\section*{Iron gradient through a filling cobalt-iron pole recess}

\subsection*{Setting and conventions}

I plate a cobalt-iron pole into a resist recess of depth $L$. The height $z$ is counted upward from the recess floor. The metal surface stands at $z=h$, the mouth at $z=L$, and the outer edge of the diffusion layer at $z=L+d$. The path that an Fe(II) ion diffuses from the stirred bath to the metal therefore has the length
\begin{equation}
s = d+L-h ,
\label{eq:path}
\end{equation}
which shrinks from $d+L$ to $d$ as the recess fills.

Iron is species A and cobalt is species B. Both ions are divalent, so $n=2$ for each. The flux $N_A$ (amount per area and time) is positive towards the metal. The current density $i$ is positive for deposition and is the sum of the two metal partial currents; current spent on hydrogen is not part of it. I hold $i$ constant. The quantity I want is $x_A(h)$, the mole fraction of iron in the metal laid down at height $h$, and then its mean over the thickness $L$.

Iron is the minority metal and is diffusion limited: its concentration is $c_A$ at $z=L+d$ and zero at the metal surface. Cobalt carries the rest of the current. The result that both routes below reach is
\begin{equation}
x_A(h)=\frac{nFD_Ac_A}{i\,(d+L-h)},\qquad
\bar x_A=\frac{nFD_Ac_A}{iL}\,\ln\!\left(1+\frac{L}{d}\right),
\label{eq:result}
\end{equation}
with the condition $x_A\le 1$ throughout the fill.

For numbers I use a model recess with $L=$ 10 $\mu$m, $i=$ 100 A/m$^2$ and $c_A=$ 10 mol/m$^3$. The diffusion coefficient $D_A=$ 600 $\mu$m$^2$/s and the layer thickness $d=$ 30 $\mu$m are assumed, so the compositions below belong to the model.

\subsection*{Route 1: two diffusion resistances in series}

I freeze the metal surface at height $h$ and let the concentration profile be steady. In one dimension a steady profile obeys $D_A\,c''=0$, so it is linear in each stretch of liquid. Let $c_m$ be the iron concentration at the mouth. Fick's law gives, for the external layer and for the unfilled part of the recess,
\begin{equation}
N_A=\frac{D_A(c_A-c_m)}{d},\qquad
N_A=\frac{D_A\,c_m}{L-h}.
\label{eq:two}
\end{equation}
The same $N_A$ stands in both because no iron accumulates at the mouth. I solve each relation for its concentration drop and add the drops, which removes $c_m$:
\begin{equation}
\frac{N_A\,d}{D_A}+\frac{N_A(L-h)}{D_A}=c_A
\quad\Longrightarrow\quad
N_A=\frac{D_Ac_A}{d+L-h}.
\label{eq:flux}
\end{equation}
Putting this flux back into the second relation of (\ref{eq:two}) gives the mouth concentration,
\begin{equation}
c_m=c_A\,\frac{L-h}{d+L-h},
\end{equation}
which falls to zero when the metal reaches the mouth.

Faraday's law for two metals of equal valence reads $i=nF(N_A+N_B)$. The composition of the metal being laid down is the ratio of fluxes, so
\begin{equation}
x_A=\frac{N_A}{N_A+N_B}=\frac{nFN_A}{i}=\frac{\lambda}{d+L-h},
\qquad \lambda=\frac{nFD_Ac_A}{i}.
\label{eq:lambda}
\end{equation}
This is the first half of (\ref{eq:result}). The length $\lambda$ is the diffusion path at which iron alone would carry the whole metal current. In the model recess $\lambda=$ 11.6 $\mu$m.

The slope of the profile is
\begin{equation}
\frac{dx_A}{dh}=\frac{\lambda}{(d+L-h)^2}=\frac{x_A^2}{\lambda}>0 ,
\end{equation}
so the deposit grows richer in iron from floor to mouth. The ratio of the two end compositions is $(d+L)/d=1+L/d$, in which neither the bath concentration nor the current appears. In the model $x_A$ rises from 0.289 at the floor to 0.386 at the mouth, and iron remains the minority metal.

The plot below shows $x_A(h)$ for the model layer thickness $d=$ 30 $\mu$m and for layers of 15 and 60 $\mu$m, with $L$, $i$, $c_A$ and $D_A$ held at their model values. A thinner layer raises the iron content at every height and also steepens its rise towards the mouth. With the thinnest layer, iron becomes the majority metal over most of the fill.

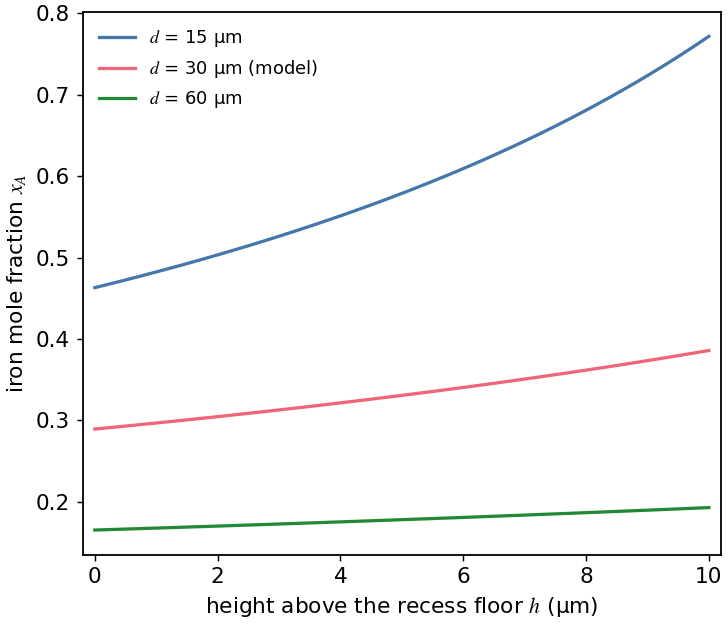

Because $x_A$ is largest at $h=L$, the condition $x_A\le1$ for the whole fill is $\lambda\le d$. If $\lambda$ were larger than $d$, the formula would stop at $h=d+L-\lambda$; above that height it would demand a negative cobalt flux.

For the thickness average I integrate over $h$ and change the variable to $s=d+L-h$, with $ds=-dh$:
\begin{equation}
\bar x_A=\frac1L\int_0^L\frac{\lambda\,dh}{d+L-h}
=\frac{\lambda}{L}\int_d^{d+L}\frac{ds}{s}
=\frac{\lambda}{L}\ln\!\left(1+\frac Ld\right).
\label{eq:avg}
\end{equation}
The model value is $\bar x_A=$ 0.333.

This is an average over thickness. A chemical analysis of the dissolved pole would give an average over amount. A layer $dh$ holds the amount $dh/V$ of metal per area, where $V$ is its molar volume, so the overall mole fraction is
\begin{equation}
x_{\rm tot}=\frac{\int_0^L (x_A/V)\,dh}{\int_0^L dh/V}.
\label{eq:tot}
\end{equation}
When $V$ has the same value $V_m$ in every layer, it cancels and $x_{\rm tot}=\bar x_A$. That is the place where equal molar volumes enter this route.

\subsection*{Route 2: counting random walkers}

Now I use neither Fick's law nor a concentration profile, and I count ions. I cut the diffusion path into planes a distance $a$ apart. Plane 0 is the metal and plane $m$ is the edge of the stirred bath, so $s=ma$. An iron ion hops to the plane above at the rate $k$ and to the plane below at the same rate. Its mean square displacement grows as $2ka^2t$. Setting this equal to $2D_At$ fixes
\begin{equation}
D_A=ka^2 .
\label{eq:hop}
\end{equation}

Let $p_j$ be the probability that an ion now in plane $j$ touches the metal before it returns to the bath. The next hop goes up or down with probability $1/2$ each, so
\begin{equation}
p_j=\tfrac12\,p_{j-1}+\tfrac12\,p_{j+1},\qquad p_0=1,\quad p_m=0 .
\end{equation}
Rearranged, this says $p_{j+1}-p_j=p_j-p_{j-1}$: the step from plane to plane is constant. The $m$ steps add up to $-1$, hence
\begin{equation}
p_j=1-\frac jm,\qquad p_{m-1}=\frac1m .
\label{eq:ruin}
\end{equation}

The bath keeps the amount $c_Aa$ of iron per area in plane $m$. Ions leave it downward at the rate $k\,c_Aa$ per area, and a fraction $1/m$ of them reaches the metal. The rest returns to the bath. With (\ref{eq:hop}) the flux into the deposit is
\begin{equation}
N_A=k\,c_A\,a\,\frac1m=\frac{D_Ac_A}{ma}=\frac{D_Ac_A}{s}.
\label{eq:walkflux}
\end{equation}
The spacing $a$ has dropped out for every whole number $m$, so the flux needs no passage to a continuum.

Next I let the metal grow slab by slab. I choose $a$ so that $L=Ka$ and $d=qa$ with whole numbers $K$ and $q$. One slab of thickness $a$ holds the amount $a/V_m$ per area. At constant $i$ and equal molar volumes each slab takes the same time $\tau$, given by
\begin{equation}
\frac{i\tau}{nF}=\frac{a}{V_m}.
\end{equation}
I hold the path at $ma$ while a slab forms. The iron in the slab is $N_A\tau$, so its mole fraction is
\begin{equation}
x_m=\frac{N_A\tau}{a/V_m}=\frac{nFN_A}{i}=\frac{\lambda}{ma},
\end{equation}
which is the composition profile again, with $ma=d+L-h$ and $h$ the height of the slab's lower face.

The first slab has $m=q+K$ and the last has $m=q+1$. All slabs hold equal amounts of metal, so the overall mole fraction is their plain mean:
\begin{equation}
\bar x_K=\frac1K\sum_{m=q+1}^{q+K}\frac{\lambda}{ma}
=\frac{\lambda}{L}\sum_{m=q+1}^{q+K}\frac1m .
\label{eq:sum}
\end{equation}
The function $1/u$ decreases, so each term lies between two integrals,
\begin{equation}
\int_m^{m+1}\frac{du}{u}<\frac1m<\int_{m-1}^{m}\frac{du}{u},
\end{equation}
and summing over $m$ encloses the whole sum:
\begin{equation}
\ln\frac{q+K+1}{q+1}<\sum_{m=q+1}^{q+K}\frac1m<\ln\frac{q+K}{q}.
\end{equation}
The two bounds differ by less than $1/q$. As the slabs are made thinner at fixed $L/d=K/q$, both tend to $\ln(1+L/d)$, and (\ref{eq:sum}) becomes the second half of (\ref{eq:result}).

With $K=$ 10 slabs and $q=$ 30, the sum gives $\bar x_K=$ 0.328 for the model recess. It lies below the limit 0.333 because each slab is assigned the longest path that occurs while it forms.

\subsection*{What each route assumes}

\textbf{Shared premises.} Transport is one dimensional, with the same cross-section in the layer and in the recess. Supporting electrolyte carries the ionic current, so I leave out migration of Fe(II). Stirring does not reach below $z=L+d$, and $d$ stays fixed during the fill. Every iron ion that reaches the metal is deposited, and the solid does not interdiffuse. The metal current $i$ is constant; this is what lets $\lambda$ stand outside the integral in (\ref{eq:avg}) and the sum in (\ref{eq:sum}).

Both routes also let cobalt supply the remainder. Its flux is $N_B=i(1-\lambda/s)/(nF)$, and it can be sustained if $N_Bs\le D_Bc_B$. The product $N_Bs=i(s-\lambda)/(nF)$ is largest at the start, so the bath must satisfy
\begin{equation}
c_B\ge\frac{i\,(d+L-\lambda)}{nFD_B}.
\end{equation}
With an assumed $D_B=D_A$ the bound is 24.5 mol/m$^3$, and the model bath holds 200 mol/m$^3$.

\textbf{Route 1} assumes Fick's law and a concentration that is continuous at the mouth. Its profile $x_A(h)$ and its thickness average use no molar volume. Equal molar volumes are needed to read $\bar x_A$ as the overall mole fraction through (\ref{eq:tot}).

\textbf{Route 2} assumes ions that hop independently of each other, with equal rates up and down and the same rate in the layer and in the recess. It uses equal molar volumes once the metal grows slab by slab, because they give every slab the same $\tau$ and the same weight in (\ref{eq:sum}).

\textbf{The frozen surface.} Both routes compute the flux as if the metal stood still. I can test this for the model. With an assumed molar volume $V_m=$ 7 cm$^3$/mol the surface rises at $v=iV_m/(nF)=$ 3.63 nm/s and the fill takes 2760 s. Water is not built into the metal, so the liquid rides up with the surface; I neglect the volume of the dissolved ions. With $\zeta$ the distance from the moving surface,
\begin{equation}
\frac{\partial c}{\partial t}=D_A\frac{\partial^2c}{\partial\zeta^2},\qquad
c(0,t)=0,\quad c(s,t)=c_A,\quad \frac{ds}{dt}=-v .
\end{equation}
I multiply by $s-\zeta$ and integrate from $0$ to $s$. Two integrations by parts on the right give
\begin{equation}
sN_A=D_Ac_A-\int_0^s(s-\zeta)\,\frac{\partial c}{\partial t}\,d\zeta .
\end{equation}
To first order in $v$ I may insert the steady profile $c=c_A\zeta/s$, for which $\partial c/\partial t=c_Av\zeta/s^2$. The integral is then $c_Avs/6$, and
\begin{equation}
N_A=\frac{D_Ac_A}{s}\left(1-\frac{vs}{6D_A}\right).
\end{equation}
The relative correction is largest at $h=0$, where it amounts to 40.3 parts per million in the model.

The steady profile must also form in a time much shorter than the filling time. At fixed $s$ the slowest departure from it has the shape $\sin(\pi\zeta/s)$ and decays with the time constant $s^2/(\pi^2D_A)$. At $h=0$ this is 0.270 s, less than a thousandth of the filling time.